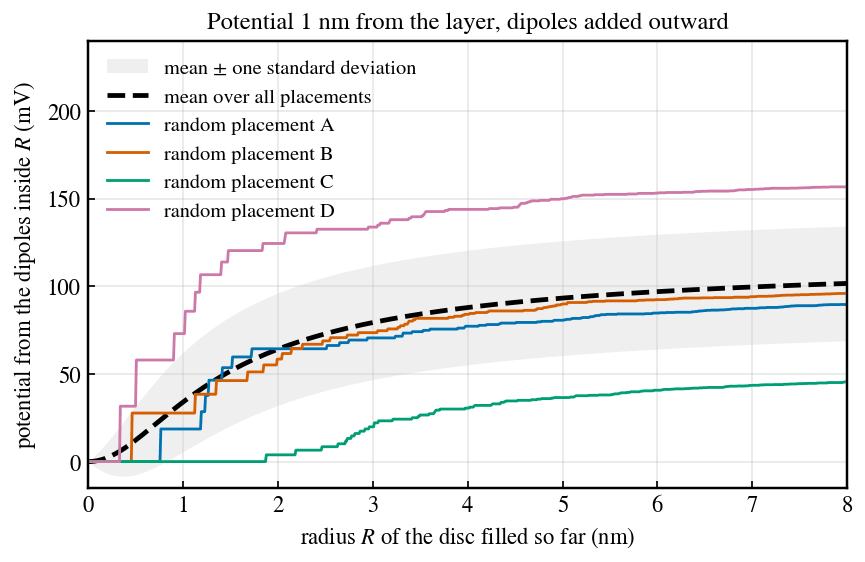

**Proposal: repeat the calculation with dipoles that keep a minimum distance from each other.**

The model is a flat layer of equal dipoles, 0.50 per nm², as might be built into a transistor to shift its threshold voltage. They sit in a uniform medium with the permittivity of silica; gate and channel response are left out. The potential is summed outward from the point of the layer nearest the observer.

**One step is one dipole.** Compare the first steps of the orange and blue curves: the nearer dipole makes the taller one.

**A flat stretch is a gap.** Read off where the green curve leaves zero. Square that radius in nm and multiply by 1.6 ($\pi$ times the density): a disc of this size holds five to six dipoles on average. Here it holds none, a chance below 1% for independent positions.

**Distant dipoles lift all curves alike.** Between 3 and 8 nm, each coloured curve gains roughly 20 to 25 mV, although they start this stretch more than 100 mV apart. The grey band agrees: it keeps rising but hardly widens beyond 2 nm. The far layer supplies a shared offset, while the nearest few nanometres decide how one place differs from another.

So the assumption to test is the local one, that dipoles ignore their neighbours. Repulsion would make both gaps and clusters rarer.

**Calculation**

1. Place dipoles at random in a disc of radius 25 nm, rejecting any that falls closer than $d$ to one already there. Keep density and dipole moment fixed.
2. Use $d=0$, 0.5 and 1.0 nm, with 2000 placements each, which fixes the standard deviation to about 2%.
3. Sum out to 8 nm. The run with $d=0$ must reproduce the grey band.

**Expected result:** the same mean, with a narrower band as $d$ grows.

**Decision:** if the band narrows by less than 10% even at 1.0 nm, keep random placement and add the channel's response next. If it narrows more, first obtain realistic dipole spacings from an atomistic model of the interface.